## Hyperbolic smoothing of the effective drain voltage

### Premises and notation

Consider an n-channel MOSFET with all voltages referred to the source. Write

- $V\ge 0$ for the drain-source voltage $V_{ds}$,
- $V_s>0$ for the saturation voltage $V_{dsat}$, taken as independent of $V$,
- $y$ for the effective drain voltage $V_{dseff}$, which replaces $V$ in the current equation,
- $\delta>0$ for a smoothing voltage, also independent of $V$.

The piecewise description of the transistor uses $V$ below saturation and $V_s$ above it, so its effective voltage is

$$y_0(V)=\min(V,V_s).$$

The slope of $y_0$ jumps from 1 to 0 at $V=V_s$. A current $I(y_0)$ therefore has a discontinuous conductance $dI/dV$ there, unless $dI/dy$ vanishes at $y=V_s$. The task is to find a function $y(V)$ that meets four requirements:

1. $y(0)=0$, so that a current proportional to $y$ at small $y$ vanishes without drain bias.
2. $y\to V_s$ as $V\to\infty$.
3. The curve has a second asymptote of unit slope, which takes over the role of the line $y=V$.
4. $y$ has derivatives of every order in $V$.

The curve sought is a hyperbola, the conic with two intersecting straight asymptotes.

### Construction of the hyperbola

Let the asymptotes be $y=V_s$ and $y=V+s$, with an offset $s$ still to be chosen. A hyperbola with these asymptotes has the equation

$$(V_s-y)(V+s-y)=C,\qquad C\neq 0,$$

because the product of the two linear forms that vanish on the asymptotes is constant along the curve. Requirement 1 inserts $V=0$, $y=0$ and gives

$$C=sV_s.$$

The sign of $s$ follows from requirement 4. As a quadratic equation for $y$, the hyperbola has the discriminant

$$(V_s-V-s)^2+4sV_s .$$

For $s<0$ this is negative at $V=V_s-s$, which is a positive drain voltage, and no real $y$ exists there. For $s=0$ the constant $C$ vanishes and the curve degenerates into the two straight lines, with the corner that was to be removed. Hence $s>0$. Naming this offset $\delta$ gives

$$\boxed{(V_s-y)(V+\delta-y)=\delta V_s} \tag{1}$$

### Solution for the effective voltage

Define the distance from saturation $g=V_s-y$ and the abbreviation

$$u=V_s-V-\delta .$$

Then $V+\delta-y=g-u$, and (1) becomes

$$g^2-ug-\delta V_s=0 .$$

Its roots are

$$g=\tfrac12(u\pm R),\qquad R=\sqrt{u^2+4\delta V_s}.$$

At $V=0$ one has $u=V_s-\delta$, and the radicand is a perfect square:

$$(V_s-\delta)^2+4\delta V_s=(V_s+\delta)^2,\qquad R=V_s+\delta .$$

The upper sign gives $g=V_s$, that is $y=0$. The lower sign gives $g=-\delta$, that is $y=V_s+\delta$. Requirement 1 selects the upper sign, and

$$\boxed{y=V_s-\tfrac12\left[V_s-V-\delta+\sqrt{(V_s-V-\delta)^2+4\delta V_s}\right]} \tag{2}$$

This is the function called $V_{dseff}$ in BSIM3 and BSIM4. The radicand is at least $4\delta V_s>0$, so the square root is differentiable to every order and requirement 4 holds.

### A symmetric form

Expanding (1) in powers of $y$ gives

$$y^2-(V+V_s+\delta)\,y+VV_s=0 .$$

The discriminant of this equation must agree with $R^2$, hence

$$R^2=(V+V_s+\delta)^2-4VV_s .$$

The solution (2) is the smaller root, $y=\tfrac12(V+V_s+\delta-R)$. The product of the two roots is $VV_s$, and division by the larger root yields

$$y=\frac{2VV_s}{V+V_s+\delta+R}. \tag{3}$$

This expression is unchanged when $V$ and $V_s$ are exchanged. It contains no difference of nearly equal terms outside $R$, and it shows directly that $y$ vanishes at $V=0$.

For $\delta\to0$ the root tends to $|V-V_s|$, so that

$$y\to\tfrac12\left(V+V_s-|V-V_s|\right)=\min(V,V_s).$$

The piecewise function is recovered in this limit.

### Bounds

Let $V>0$ and consider the polynomial in $x$

$$P(x)=(V_s-x)(V+\delta-x)-\delta V_s .$$

Its leading coefficient is $+1$, so it is negative between its two roots and positive outside them. Three values are needed:

$$P(V)=\delta(V_s-V)-\delta V_s=-\delta V<0,$$
$$P(V_s)=-\delta V_s<0,$$
$$P(0)=V_s(V+\delta)-\delta V_s=VV_s>0 .$$

The first two place both $V$ and $V_s$ between the roots. The smaller root $y$ is therefore below both. The third places 0 outside the roots, and since $0<V$, it lies below the smaller one. Together,

$$0<y<\min(V,V_s)\qquad (V>0). \tag{4}$$

The smoothed voltage thus exceeds neither the applied voltage nor the saturation voltage.

### Slope and curvature

Since $du/dV=-1$, one has $dR/dV=-u/R$. Differentiation of (2) gives

$$\frac{dy}{dV}=\frac12\left(1+\frac uR\right)=\frac gR . \tag{5}$$

The inequality $|u|<R$ implies $0<dy/dV<1$, so $y$ rises monotonically and more slowly than $V$. At the origin $g=V_s$ and $R=V_s+\delta$, hence

$$\boxed{\left.\frac{dy}{dV}\right|_{V=0}=\frac{V_s}{V_s+\delta}} \tag{6}$$

A second differentiation gives

$$\frac{d^2y}{dV^2}=\frac12\left(-\frac1R+\frac{u^2}{R^3}\right)=-\frac{R^2-u^2}{2R^3}=-\frac{2\delta V_s}{R^3}. \tag{7}$$

The second derivative is negative, so the slope falls steadily from its value (6). Its magnitude is largest where $R$ is smallest. If $\delta\le V_s$, that point is $u=0$, or $V=V_s-\delta$, where $R=2\sqrt{\delta V_s}$ and

$$\left|\frac{d^2y}{dV^2}\right|_{\max}=\frac{1}{4\sqrt{\delta V_s}} . \tag{8}$$

At the same point $g=\sqrt{\delta V_s}$ and the slope is $1/2$.

### Approach to saturation

Equation (1) can be written as

$$V_s-y=\frac{\delta V_s}{V+\delta-y}.$$

For $V>V_s$ the bound $y<V_s$ makes the denominator larger than $V+\delta-V_s$. Hence

$$0<V_s-y<\frac{\delta V_s}{V-V_s+\delta}. \tag{9}$$

The right-hand side tends to zero as $V\to\infty$. The effective voltage therefore tends to $V_s$ from below, which is requirement 2. Multiplying the preceding equation by $V$ and taking the limit gives

$$\lim_{V\to\infty}V\,(V_s-y)=\delta V_s .$$

The approach is algebraic, with the remaining distance falling as $1/V$.

### The shortfall at the saturation voltage

Let $\Delta$ be the value of $V_s-y$ at $V=V_s$. There $u=-\delta$, and (2) gives

$$\boxed{\Delta=\tfrac12\left[\sqrt{\delta^2+4\delta V_s}-\delta\right]} \tag{10}$$

This shortfall is also the largest deviation of $y$ from the piecewise function. To see this, set $D(V)=\min(V,V_s)-y$. Its derivative is

$$D'(V)=1-\frac{dy}{dV}>0\quad(V<V_s),\qquad D'(V)=-\frac{dy}{dV}<0\quad(V>V_s).$$

The continuous function $D$ rises up to $V=V_s$ and falls beyond it, so its maximum is $D(V_s)=\Delta$.

Factoring $\sqrt{\delta V_s}$ out of (10) shows how the shortfall scales:

$$\frac{\Delta}{\sqrt{\delta V_s}}=\sqrt{1+\frac{\delta}{4V_s}}-\frac12\sqrt{\frac{\delta}{V_s}} .$$

The right-hand side tends to 1 as $\delta/V_s\to0$, so $\Delta\simeq\sqrt{\delta V_s}$ to leading order. Bounds follow as well. At $V=V_s$ equation (1) reads

$$\Delta(\Delta+\delta)=\delta V_s, \tag{11}$$

which implies $\Delta^2<\delta V_s$. In (10), $\sqrt{\delta^2+4\delta V_s}>2\sqrt{\delta V_s}$. Therefore

$$\sqrt{\delta V_s}-\frac\delta2<\Delta<\sqrt{\delta V_s}. \tag{12}$$

The leading-order estimate is too large, by less than $\delta/2$.

### Inverse relations

Solving (1) for $V$ gives the drain voltage that produces a prescribed effective voltage $0\le y<V_s$:

$$V=y-\delta+\frac{\delta V_s}{V_s-y}=y\left(1+\frac{\delta}{V_s-y}\right). \tag{13}$$

Solving (11) for $\delta$ gives the smoothing voltage that produces a prescribed shortfall $0<\Delta<V_s$:

$$\delta=\frac{\Delta^2}{V_s-\Delta}. \tag{14}$$

A smaller shortfall requires a smaller $\delta$, and by (8) it increases the largest curvature.

### Effect on a square-law current

The effect on the current depends on the current equation. Take the gradual-channel approximation with constant mobility, no channel-length modulation and a mobile sheet charge of magnitude $C_{ox}(V_s-x)$ at channel potential $x$. Here $C_{ox}$ is the oxide capacitance per area, and $V_s$ equals the gate voltage minus the threshold voltage. With the gain factor $\beta$, the product of mobility, $C_{ox}$ and the ratio of channel width to length, the drain current is

$$I=\beta\int_0^y(V_s-x)\,dx=I_s\left[1-\left(1-\frac y{V_s}\right)^2\right],\qquad I_s=\frac{\beta V_s^2}{2}. \tag{15}$$

At $V=V_s$ the piecewise model gives $I_s$. The smoothed model gives less, and by (11) the relative deficit is

$$1-\frac{I}{I_s}=\left(\frac{\Delta}{V_s}\right)^2=\frac{\delta}{V_s}\left(1-\frac{\Delta}{V_s}\right)<\frac{\delta}{V_s}. \tag{16}$$

The relative voltage shortfall is of order $\sqrt{\delta/V_s}$, whereas the relative current deficit is of order $\delta/V_s$. The reason is that $dI/dy=\beta(V_s-y)$ vanishes at $y=V_s$.

The chain rule with (5) gives the conductance

$$\frac{dI}{dV}=\beta(V_s-y)\frac{dy}{dV}=\frac{\beta g^2}{R}. \tag{17}$$

At the origin it equals $\beta V_s^2/(V_s+\delta)$. The smoothing thus lowers the conductance at zero drain bias from $\beta V_s$ by the factor (6). Above $V_s$ the conductance remains positive, whereas the piecewise model gives zero.

### Numerical illustration: a 4H-SiC lateral MOSFET

Take a model n-channel lateral MOSFET in 4H-SiC with a given saturation voltage of 5 V and a given smoothing voltage of 0.1 V. These two values and $V$ determine $y$, so no further material constant enters. Equations (2) and (5) give the following values.

| $V$ (V) | $y$ (V) | $\min(V,V_s)-y$ (V) | $dy/dV$ |
|---:|---:|---:|---:|
| 1 | 0.976 | 0.024 | 0.9701 |
| 2.5 | 2.407 | 0.093 | 0.9308 |
| 4.9 | 4.293 | 0.607 | 0.5000 |
| 5 | 4.341 | 0.659 | 0.4647 |
| 10 | 4.904 | 0.096 | 0.0182 |
| 20 | 4.967 | 0.033 | 0.0022 |

The third column peaks at $V=V_s$, as derived. The third row is the point $V=V_s-\delta$ of largest curvature, where the slope is $1/2$.

**Slope at the origin.** Equation (6) gives 0.9804.

**Shortfall.** Equation (10) gives $\Delta=$ 0.659 V. The leading-order estimate $\sqrt{\delta V_s}$ is 0.707 V. It exceeds $\Delta$ by 0.0482 V, which is below the bound $\delta/2=$ 0.0500 V from (12).

**Approach to saturation.** For $y$ to reach the fraction 0.99 of $V_s$, equation (13) requires a drain voltage of 14.8 V.

**Current.** Under the square-law premises of (15), the current at $V=V_s$ is lower than $I_s$ by the fraction 0.0174, while the voltage shortfall is the fraction 0.132 of $V_s$.

**Choice of the smoothing voltage.** If the shortfall is to be 0.2 V instead, equation (14) requires $\delta=$ 8.33 mV. By (8), the largest curvature then rises from 0.354 V$^{-1}$ to 1.22 V$^{-1}$.

How does the choice of $\delta$ change the transition to saturation? The plot shows $y(V)$ from (2) at $V_s=$ 5 V for $\delta=$ 0.1 V and $\delta=$ 8.33 mV, together with the lines $y=V$ and $y=V_s$, whose lower parts form the piecewise function. Both curves stay below the two lines, and the smaller $\delta$ brings the curve closer to their crossing at $V=V_s$ and makes its bend sharper.

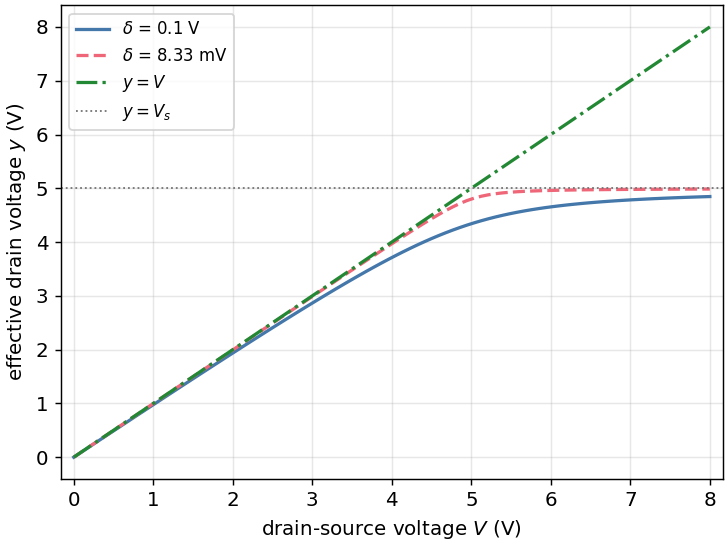

